# Molar pick-up of a saturated bubbler

A carrier gas enters a bubbler with molar flow $F_c$, passes through a liquid precursor and leaves saturated with its vapour. The headspace is at absolute pressure $P$, and the precursor has vapour pressure $p_v$ at the bubbler temperature $T$. This page derives the molar flow $n$ of precursor at the outlet:

$$n=\frac{F_c\,p_v}{P-p_v}.$$

It also compares $n$ with the dilute estimate $n_d=F_c\,p_v/P$. The two differ by the factor

$$g=\frac{n}{n_d}=\frac{P}{P-p_v},$$

which reappears below as the swelling of the gas and as a factor in the sensitivity of the source to pressure and temperature.

## Premises and conventions

All flows are amounts of substance per unit time. The carrier flow $F_c$ is the flow metered at the inlet, before any vapour has joined it. The pressure $P$ is that of the headspace, where the gas last meets the liquid.

1. **Carrier.** The carrier enters free of precursor. It does not react, condense or dissolve in the liquid.
2. **Precursor.** The liquid is pure. Its vapour consists of single precursor molecules, which neither associate nor decompose.
3. **Gas.** The mixture is ideal, so each partial pressure equals mole fraction times $P$.
4. **Saturation.** The gas leaves at temperature $T$ with precursor partial pressure $p_v(T)$, and $0<p_v<P$.
5. **Steady state.** The amounts of carrier and of vapour held in the gas space of the vessel do not change with time.
6. **Outlet.** Both gases move through the outlet tube with a common velocity, so diffusion along the tube is left out. Nothing condenses there.

Premise 4 sets the partial pressure over the liquid equal to the vapour pressure of the pure liquid. Premise 5 disregards the growth of the gas space as liquid is used up. Both simplifications are lifted in a later section, which gives the corrections in closed form.

## Derivation from the molar balance

**Step 1: carrier balance.** By premise 1 the carrier has no sink in the vessel, and by premise 5 it does not accumulate. The carrier flow at the outlet therefore equals that at the inlet, $F_c$.

**Step 2: total outlet flow.** The outlet carries the carrier and the precursor, so the total is

$$F_\text{out}=F_c+n.$$

**Step 3: composition.** With a common velocity $u$ and tube cross-section $S$, a gas of molar concentration $c_i$ has the molar flow $c_i u S$. The factor $uS$ cancels in a ratio of flows. The mole fraction $y$ of precursor is thus its share of the total flow:

$$y=\frac{n}{F_c+n}.$$

**Step 4: saturation.** Premises 3 and 4 give $yP=p_v$, hence

$$\frac{n}{F_c+n}=\frac{p_v}{P}.$$

**Step 5: solution.** Multiplying by $P(F_c+n)$ gives

$$nP=p_vF_c+p_vn .$$

Collecting the terms in $n$ gives $n(P-p_v)=F_c\,p_v$. Since $P>p_v$, the bracket is positive and may be divided out:

$$\boxed{\,n=\frac{F_c\,p_v}{P-p_v}\,}$$

The ratio $n/F_c$ is the partial pressure of the vapour divided by that of the carrier, $P-p_v$. The dilute estimate divides by the total pressure instead.

Step 5 is plotted here as the ratio $n/F_c$ against $p_v/P$, together with the dilute estimate $n_d/F_c$; in this form no other parameter enters. The two curves nearly coincide at small $p_v/P$ and separate increasingly as the vapour pressure approaches the total pressure. At $p_v/P=1/2$ the precursor flow equals the carrier flow, which is twice the dilute estimate.

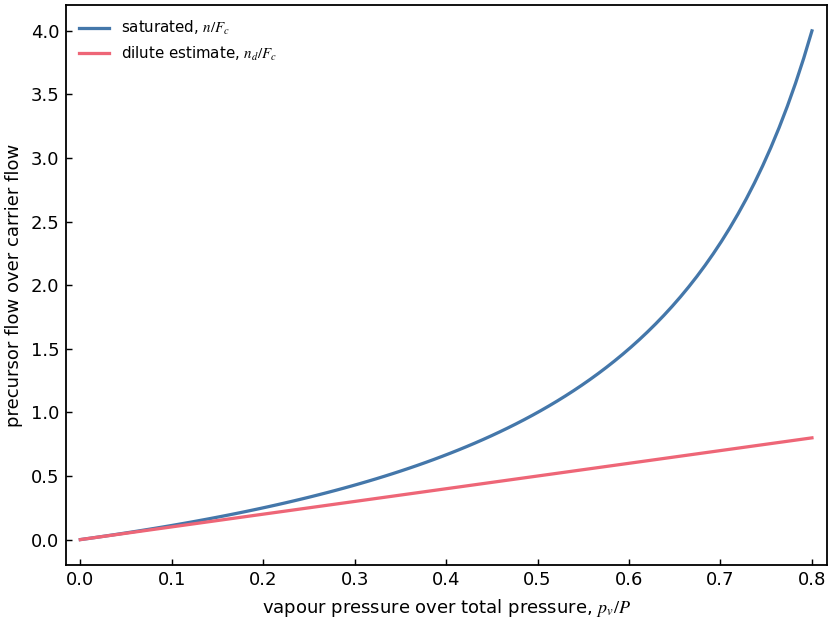

## What the dilute estimate leaves out

The estimate $n_d=F_c\,p_v/P$ results when the total flow in step 4 is replaced by $F_c$. It applies the correct mole fraction to a flow that lacks the precursor's own contribution. Division of the two expressions gives

$$\frac{n}{n_d}=\frac{F_c\,p_v}{P-p_v}\cdot\frac{P}{F_c\,p_v}=\frac{P}{P-p_v}=g>1 .$$

The size of the error depends on the reference chosen:

$$\frac{n-n_d}{n_d}=\frac{p_v}{P-p_v},\qquad \frac{n-n_d}{n}=\frac{p_v}{P}.$$

The second form gives a criterion. The dilute estimate falls short of the true delivery by no more than a fraction $\delta$ exactly when $p_v/P\le\delta$.

### Volume picture

The same factor follows from the volume of the gas. At $T$ and $P$ the dry carrier would have the volume flow $F_cRT/P$. After saturation its partial pressure is $P-p_v$, so the carrier, and with it the whole mixture, has the volume flow

$$\dot V=\frac{F_cRT}{P-p_v}.$$

The gas has swollen by the factor $g$. Each unit of volume holds $p_v/(RT)$ of precursor, and $n=p_v\dot V/(RT)$ returns the boxed result. The dilute estimate uses the same vapour concentration with the volume flow before swelling.

### Series picture

Because $0<p_v/P<1$, the geometric series gives

$$n=F_c\left[\frac{p_v}{P}+\left(\frac{p_v}{P}\right)^2+\left(\frac{p_v}{P}\right)^3+\dots\right].$$

The first term is $n_d$. The second is the vapour needed to saturate the volume that the first portion of vapour added, and each later term does the same for the term before it.

### Which flow was metered

If the metered quantity is the total outlet flow $F_\text{out}$, step 4 gives directly

$$n=F_\text{out}\,\frac{p_v}{P}.$$

This has the form of the dilute estimate but contains no dilute approximation. The factor $g$ belongs to a calculation that starts from the inlet carrier flow. Applying it to $F_\text{out}$ would count the vapour twice.

### Setting the carrier flow for a wanted delivery

Solving the boxed result for the carrier flow gives

$$F_c=n\,\frac{P-p_v}{p_v}=n\,\frac{P}{p_v}-n .$$

The dilute estimate would prescribe $nP/p_v$. It thus asks for too much carrier, and the surplus equals the wanted precursor flow $n$. With that setting the source delivers $gn$ instead of $n$.

## How a bubble reaches saturation

Premise 4 can be replaced by a rate law, which shows that the saturated ratio is the state towards which a bubble moves. Consider a bubble at constant $T$ and $P$ with a fixed amount $N_c$ of carrier and an amount $N$ of vapour. Let its surface area $A$ and its mass-transfer coefficient $k$, a velocity, be constant. The uptake is taken as linear in the concentration difference:

$$\frac{dN}{dt}=\frac{kA}{RT}\,(p_v-p),\qquad p=\frac{N}{N_c+N}\,P .$$

Write $r=N/N_c$ and $r_s=p_v/(P-p_v)$. Then $p=Pr/(1+r)$, and

$$p_v-p=\frac{p_v-(P-p_v)\,r}{1+r}=(P-p_v)\,\frac{r_s-r}{1+r}.$$

Division of the rate law by $N_c$ gives

$$\frac{dr}{dt}=K\,\frac{r_s-r}{1+r},\qquad K=\frac{kA\,(P-p_v)}{RT\,N_c}>0 .$$

The ratio rises when $r<r_s$ and falls when $r>r_s$. The stationary value is $r_s$, which is the boxed result divided by $F_c$.

For a bubble that starts dry, the variables separate. The integrand splits as

$$\frac{1+r}{r_s-r}=-1+\frac{1+r_s}{r_s-r},$$

and integration from zero to $r$ yields

$$Kt=(1+r_s)\,\ln\frac{r_s}{r_s-r}-r .$$

The logarithm grows without bound as $r\to r_s$, so in this model saturation is approached but not reached in a finite time.

Let the gas leave with partial pressure $s\,p_v$, where $0<s<1$ is the degree of saturation. Steps 1 to 5 hold with $s\,p_v$ in place of $p_v$:

$$n_s=\frac{F_c\,s\,p_v}{P-s\,p_v},\qquad \frac{n_s}{n}=s\,\frac{P-p_v}{P-s\,p_v}<s .$$

The inequality follows because $P-s\,p_v>P-p_v$. A shortfall in saturation therefore costs more delivery than the value of $s$ alone suggests: the vapour that is missing also fails to swell the gas.

## Sensitivity to pressure and temperature

Take the logarithm of the boxed result:

$$\ln n=\ln F_c+\ln p_v-\ln(P-p_v).$$

At fixed $F_c$ and $P$, differentiation with respect to $\ln p_v$ gives

$$\frac{\partial\ln n}{\partial\ln p_v}=1+\frac{p_v}{P-p_v}=g .$$

At fixed $F_c$ and $p_v$, differentiation with respect to $\ln P$ gives

$$\frac{\partial\ln n}{\partial\ln P}=-\frac{P}{P-p_v}=-g .$$

The two are equal and opposite because $n/F_c$ depends on the ratio $p_v/P$ alone. The dilute estimate has $1$ and $-1$ in their place, so it understates the response as well as the delivery.

For the temperature, use the Clausius–Clapeyron equation, which holds for an ideal vapour whose molar volume is taken as large compared with that of the liquid:

$$\frac{d\ln p_v}{dT}=\frac{\Delta H}{RT^2}.$$

Here $\Delta H$ is the molar enthalpy of vaporisation. By the chain rule, at fixed $F_c$ and $P$,

$$\frac{\partial\ln n}{\partial T}=g\,\frac{\Delta H}{RT^2}.$$

## Corrections from the volume of the liquid

Let the liquid have a constant molar volume $v_L$. It enters in two places.

### Vapour pressure under the carrier

The carrier presses on the liquid and raises its chemical potential. Compared with the pure liquid at its own vapour pressure, the liquid at total pressure $P$ has

$$\mu_L(P)=\mu_L(p_v)+v_L\,(P-p_v).$$

For the ideal vapour at its equilibrium partial pressure $p_e$,

$$\mu_V(p_e)=\mu_V(p_v)+RT\ln\frac{p_e}{p_v}.$$

The pure phases coexist at $p_v$, so $\mu_L(p_v)=\mu_V(p_v)$. Equilibrium under the carrier requires $\mu_L(P)=\mu_V(p_e)$, hence

$$p_e=p_v\,\exp\!\left[\frac{v_L\,(P-p_v)}{RT}\right].$$

Steps 4 and 5 then hold with $p_e$ in place of $p_v$, provided that $p_e<P$.

### Falling liquid level

Let the liquid evaporate at the molar rate $e$ in a rigid vessel. The gas space then grows at the rate $e\,v_L$. Take all gas in the vessel to be at $T$ and $P$ with the saturated composition. The new volume has to be filled with vapour at pressure $p_e$ and with carrier at pressure $P-p_e$. The outlet flows are therefore

$$n'=e-\frac{p_e\,v_L}{RT}\,e,\qquad F_c'=F_c-\frac{(P-p_e)\,v_L}{RT}\,e .$$

Saturation fixes their ratio, $n'/F_c'=p_e/(P-p_e)$. With $b=p_e v_L/(RT)$ this becomes

$$n'=\frac{F_c\,p_e}{P-p_e}-b\,e .$$

Setting it equal to $n'=(1-b)\,e$ cancels the terms in $b\,e$ and leaves

$$e=\frac{F_c\,p_e}{P-p_e},\qquad n'=(1-b)\,\frac{F_c\,p_e}{P-p_e}.$$

The formula thus gives the rate at which liquid is consumed. The outlet flow is smaller by the fraction $b$, the vapour that stays behind in the enlarged gas space.

## Where non-association enters

Suppose instead that the saturated vapour held monomers at partial pressure $p_1$ and dimers at $p_2$, with $p_1+p_2=p_v$ and one metal atom per monomer. The balance in steps 1 to 5 counts molecules, so the molecular flow would still be $F_c\,p_v/(P-p_v)$. The flow of metal atoms would be

$$n_M=F_c\,\frac{p_1+2p_2}{P-p_v}.$$

Premise 2 sets $p_2=0$, and the metal flow then equals $n$.

## Numerical illustration: a gallium source for InGaN wells

The setting is a triethylgallium line in nitrogen at 20 °C that feeds the growth of InGaN wells. A model liquid takes the place of the compound. It has one gallium atom per molecule and a non-associating vapour, and its assumed vapour pressure is 700 Pa. The flows below are therefore those of the model. The headspace is held at 40000 Pa.

**Carrier flow.** The controller passes a standard volume $V_s$ of 50 cm³ of nitrogen per minute. Standard conditions are here $T_s$ = 273.15 K and $P_s$ = 101325 Pa. The ideal gas law at these conditions gives the carrier amount per minute,

$$F_c=\frac{P_sV_s}{RT_s},$$

which is 2231 µmol/min. The bubbler temperature does not enter this conversion.

**Delivery.** The carrier has the partial pressure $P-p_v$ = 39300 Pa. The ratio $p_v/(P-p_v)$ is 0.01781, and the boxed result gives

- saturated delivery: $n$ = 39.73 µmol/min
- dilute estimate: $n_d$ = 39.04 µmol/min
- ratio: $g$ = 1.0178

The delivery exceeds the dilute estimate by 1.78 %. As a check, the precursor's share of the total outlet flow, $n/(F_c+n)$, is 0.01750, which equals $p_v/P$.

**Temperature.** With an assumed enthalpy of vaporisation of 40000 J/mol, a bath drift of 0.1 K changes the delivery by 0.570 % to first order.

**Liquid volume.** With an assumed molar volume of 150 cm³/mol, the carrier raises the equilibrium partial pressure by 0.242 %. The falling level holds back a fraction $b$ = 4.32 × 10⁻⁵ of the vapour. Together the two corrections raise the outlet flow by 0.242 %, which is less than the excess of $n$ over the dilute estimate.

**Indium share of the gas.** Let a second line supply 30 µmol/min of an indium precursor with one indium atom per molecule. The indium share of the group-III atoms in the gas is

$$X=\frac{n_\text{In}}{n_\text{In}+n}.$$

With the saturated delivery $X$ is 0.4302; with the dilute estimate it would be put at 0.4345. The dilute estimate undercounts gallium and so overstates the indium share of the gas supplied to the wells.